MARGIN COMMENTS: HOW A THIN FILM SHIFTS THE RAYLEIGH VELOCITY

The result under comment, to first order in the film thickness d:

δv/v = −(v d / 4P) [ρ(|U_z|² + |U_y|²) − (E₂/v²)|U_z|²],   E₂ = 4μ(λ + μ)/(λ + 2μ).   (1)

Comment 1. On the symbols and premises

The substrate fills y < 0, the film 0 < y < d, and vacuum lies above. The wave runs along +z with displacement in the y–z plane, and nothing depends on x. Both solids are linear, isotropic, lossless and free of static stress. The film is uniform and perfectly bonded, so displacement and traction are continuous at y = 0. Its top is free of traction.

Every field carries the factor exp[i(ωt − kz)], and the physical field is the real part. U_y and U_z are therefore complex peak amplitudes of the particle velocity, taken at the surface of the bare substrate. P is the time-averaged power per unit width along x, carried by that same bare wave:

P = −½ Re ∫ (U_y* T_yz + U_z* T_zz) dy, integrated over y < 0.   (2)

The factor 4 in (1) belongs to peak amplitudes. With rms amplitudes |U|² is halved, and the 4 becomes a 2.

The unsubscripted ρ, λ, μ belong to the film. The substrate has density ρs, shear modulus μs, longitudinal speed cL and shear speed cT. The bare Rayleigh velocity is v = ω/k.

Comment 2. On the identity behind the perturbation formula

In the substrate the velocity U, stress T and strain S obey

Σ_i ∂_i T_ij = iωρs U_j,   ½(∂_i U_j + ∂_j U_i) = iω S_ij,   (3)

together with Hooke's law. Take two solutions, 1 and 2, with frequencies ω₁ and ω₂, and form the vector

F_i = Σ_j (U₁j* T₂ij + U₂j T₁ij*).

Its divergence has four parts. The derivatives of the stresses give iω₂ρs U₁*·U₂ and −iω₁ρs U₁*·U₂. The derivatives of the velocities give −iω₁ S₁*:T₂ and iω₂ S₂:T₁*, where the colon sums over both indexes. The stiffness is real and symmetric, so S₂:T₁* = S₁*:T₂. Hence

∇·F = i(ω₂ − ω₁)(ρs U₁*·U₂ + S₁*:T₂).   (4)

For equal frequencies the right side is zero.

Comment 3. On the step from the identity to a change of wave number

Let solution 1 be the bare wave with wave number k, and let solution 2 be the wave under the film, at the same ω, with wave number k + δk. The product F varies as exp(−i δk z), so ∂_z F_z = −i δk F_z. Integrate ∇·F = 0 over y from −∞ to 0. The fields vanish at depth, which leaves

−i δk ∫ F_z dy + F_y(0) = 0.

Solution 1 has no traction at y = 0. Call the traction components of solution 2 there t_y = T_yy(0) and t_z = T_yz(0). Then F_y(0) = U₁y* t_y + U₁z* t_z, and

δk = −i (U₁y* t_y + U₁z* t_z) / ∫ F_z dy.   (5)

No approximation has entered (5). Now take the family of solutions 2 that tends continuously to solution 1 as d → 0. The numerator is of order d, as Comment 4 shows, so the denominator is needed at order zero. There F_z becomes twice the real part of U₁y* T₁yz + U₁z* T₁zz, and by (2) its integral is −4P. Therefore

δk = (i/4P)(U_y* t_y + U_z* t_z) + O(d²).   (6)

Comment 4. On the film traction and the modulus E₂

Inside the film, solve Hooke's law for the y-derivatives of the velocities:

∂_y U_z = iω T_yz/μ + ik U_y,
∂_y U_y = (iω T_yy + ikλ U_z)/(λ + 2μ).   (7)

Put the second line into iω T_zz = −ik(λ + 2μ)U_z + λ ∂_y U_y. The coefficient of −ik U_z is then (λ + 2μ) − λ²/(λ + 2μ), which equals 4μ(λ + μ)/(λ + 2μ) = E₂. So

T_zz = −(k/ω) E₂ U_z + λ T_yy/(λ + 2μ).   (8)

The momentum equations in the film are

∂_y T_yy = iωρ U_y + ik T_yz,   ∂_y T_yz = iωρ U_z + ik T_zz.   (9)

Lines (7) to (9) form a linear system for U_y, U_z, T_yy and T_yz whose coefficients do not contain d. Its solution changes by O(d) across the film. Since T_yy and T_yz vanish at the top, they are O(d) everywhere in the film, and U_y and U_z differ from their bare surface values by O(d).

Thus the last term of (8) drops out at leading order. The film is stretched along z, is free to contract along y, and is held at zero strain along x. This last constraint is why E₂ appears instead of Young's modulus. A stress T_xx is present, but it does no work because nothing moves along x.

Integrate (9) from 0 to d, with zero traction at d:

t_y = −iωρd U_y + O(d²),
t_z = −iωρd U_z − ikd T_zz = −iωd(ρ − E₂/v²) U_z + O(d²).   (10)

The second line uses T_zz = −(E₂/v)U_z and k = ω/v. At this order each traction component is proportional to its own velocity component, so the phase between U_y and U_z does not enter.

Comment 5. On the assembly and the sign

Insert (10) into (6). The product i·(−i) is 1, and

δk = (ωd/4P) [ρ|U_y|² + (ρ − E₂/v²)|U_z|²].

Divide by k = ω/v. At fixed ω the phase velocity is ω/k, so δv/v = −δk/k to first order. This is (1). Mass lowers the velocity, and stiffness raises it.

Comment 6. On fixed frequency, fixed wavelength and pulses

The derivation holds ω fixed, whereas an acoustic grating of set period holds k fixed. Comment 9 shows that the right side of (1) has the form s·kd with s independent of k. Exchanging the bare k for the film-covered k changes s·kd at order d², so the same formula holds at fixed wave number. There ω = vk(1 + s kd), and the relative frequency shift is also s kd.

A pulse travels with the group velocity dω/dk = v(1 + 2s kd). Its relative shift is twice that of the phase velocity. Putting a pulse delay into (1) without this factor doubles the inferred film effect.

Comment 7. On the power P

Equation (1) needs |U|²/P, for which (2) can be replaced by a shorter integral. Apply (4) to two bare waves of neighbouring frequencies. Both have traction-free surfaces, so

−i δk ∫ F_z dy = i δω ∫ (ρs U₁*·U₂ + S₁*:T₂) dy.

As δω → 0 the left integral tends to −4P and the right one to 4W, where W = ¼∫(ρs|U|² + S*:T) dy is the mean energy per unit surface area. Hence P = W dω/dk. The bare half-space contains no length, so its Rayleigh velocity does not depend on frequency, and dω/dk = v.

Next, (3) gives Σ ∂_i(U_j* T_ij) = iω(ρs|U|² − S*:T) for a single wave. The bracketed product on the left does not depend on z, and its y-component vanishes at the surface and at depth. The integral of the right side is therefore zero, which makes the kinetic and elastic parts of W equal. So

P = ½ρs v ∫ |U|² dy.   (11)

Comment 8. On the surface amplitudes of the bare wave

Define p = √(1 − v²/cL²) and q = √(1 − v²/cT²). A curl-free part decaying as exp(kpy) and a divergence-free part decaying as exp(kqy) give the displacements

u_z = −i[A exp(kpy) + qB exp(kqy)],
u_y = pA exp(kpy) + B exp(kqy).   (12)

With μs = ρs cT² and 2 − v²/cT² = 1 + q², the stresses at y = 0 are

T_yz = −ikμs[2pA + (1 + q²)B],
T_yy = kμs[(1 + q²)A + 2qB].   (13)

Both vanish for a nonzero wave if

(1 + q²)² = 4pq,   (14)

whose root with 0 < v < cT is the Rayleigh velocity. Set A = 1, in units of length. Then B = −2p/(1 + q²) = −√(p/q). At the surface,

|u_z|² = (1 + qB)² = (1 − √(pq))² ≡ n,
|u_y|² = (p + B)² = n p/q.   (15)

The ratio |U_z|²/|U_y|² is thus q/p.

For the power, square (12) and integrate over depth:

k∫|u|² dy = (1 + p²)/(2p) + (1 + q²)B²/(2q) + 2B.

Here B² = p/q and 1 + q² = 2√(pq), so this equals

g = (1 + p²)/(2p) + (p/q)^(3/2) − 2(p/q)^(1/2).   (16)

Comment 9. On the form without P

Since U = iωu, (11) gives P = ρs v ω² g/(2k), while (15) gives |U_z|² = ω²n and |U_y|² = ω²n p/q. The amplitude and ω² cancel in (1), leaving

δv/v = s kd,   s = [n/(2gρs)] · [E₂/v² − ρ(1 + p/q)].   (17)

The numbers n, g, p and q depend on cL/cT alone. The film speeds up the wave if E₂ > ρv²(1 + p/q), and slows it if the inequality is reversed.

Comment 10. On a second route to the same slope

The tractions (10) can also be used directly as boundary conditions. In terms of displacement they read t_y = k²d ρv² u_y and t_z = k²d(ρv² − E₂)u_z. Equate them to (13), with v, p and q now belonging to the covered surface:

μs[2pA + (1 + q²)B] = kd(ρv² − E₂)(A + qB),
μs[(1 + q²)A + 2qB] = kd ρv²(pA + B).

Divide both lines by μs and let D be the determinant of the coefficients of A and B. At kd = 0 it is D = 4pq − (1 + q²)², in agreement with (14). Its derivative there is

∂D/∂(kd) = (1 − q²) q [E₂ − ρv²(1 + p/q)]/μs.

Keeping D = 0 requires s = −[∂D/∂(kd)]/(v ∂D/∂v) at kd = 0. This route uses neither reciprocity nor the power, so it checks the factor 4 in (1). The bracket is the one that sets the sign in (17).

Comment 11. On the elastic constants of a TiN film

Compiled values for rock-salt TiN (X. Wang et al. 2016, temperature not stated) are C₁₁ = 625 GPa, C₁₂ = 165 GPa and C₄₄ = 163 GPa. Isotropy would require C₁₁ − C₁₂ = 2C₄₄, but the left side is 460 GPa and the right side 326 GPa. C₁₂ and C₄₄ therefore cannot simply be renamed λ and μ.

Model the film as a dense aggregate of randomly oriented grains that have these constants and all share the same strain. Its stiffness is the average of the crystal stiffness over all rotations. Two sums do not change under rotation, and so survive the average:

Σ C_iijj:  9λ + 6μ = 3C₁₁ + 6C₁₂,
Σ C_ijij:  3λ + 12μ = 3C₁₁ + 6C₄₄.

Solving the pair gives

λ = (C₁₁ + 4C₁₂ − 2C₄₄)/5,   μ = (C₁₁ − C₁₂ + 3C₄₄)/5.   (18)

For the film λ = 192 GPa and μ = 190 GPa, hence E₂ = 507 GPa.

Comment 12. On the numbers for TiN on fused silica

The remaining parameters are assumed: a film density ρ = 5400 kg/m³ and, for an isotropic model substrate standing in for fused silica, ρs = 2200 kg/m³, cL = 5900 m/s and cT = 3750 m/s. The results below are those of this model. The film is d = 20 nm thick and the acoustic wavelength is 20 µm, so kd = 0.00628.

Equation (14) gives v = 3391 m/s, with p = 0.818 and q = 0.427. From (15) and (16), n = 0.167 and g = 0.904.

The displacement along the wave changes sign at a depth of 0.21 wavelengths, whereas the normal displacement keeps its sign. The curves show iu_z and u_y from (12), divided by A and without the wave factor, for the bare substrate with cL = 5900 m/s and cT = 3750 m/s. To first order the film responds only to the values at zero depth, while the power P depends on the whole profile.

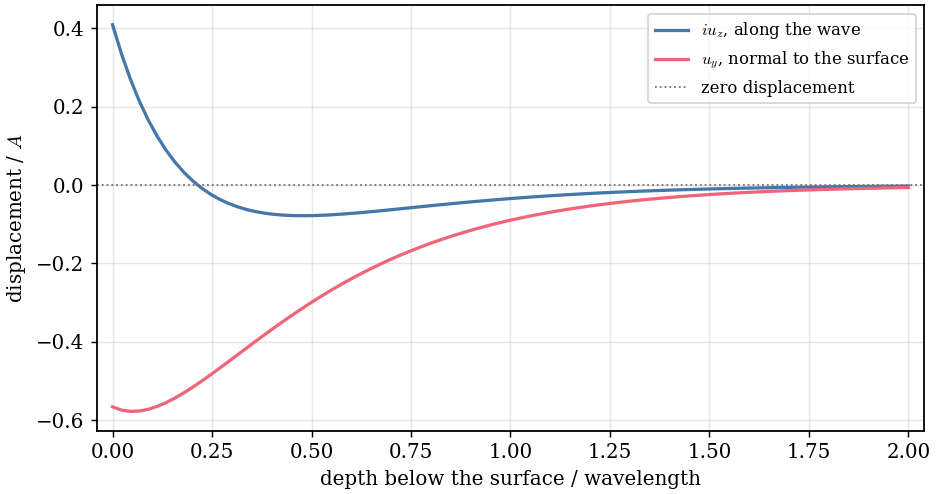

The sign test compares E₂ = 507 GPa with ρv²(1 + p/q) = 181 GPa. Stiffness wins, and the film speeds up the wave.

The two contributions to (17) are

stiffness:  +1.16 %
mass:  −0.416 %

The slope is s = 1.191, and the determinant of Comment 10 gives 1.191. The velocity shift is

δv/v = 0.748 %,   δv = 25.4 m/s.

At the set wavelength the acoustic frequency rises from 169.54 MHz by 1.27 MHz.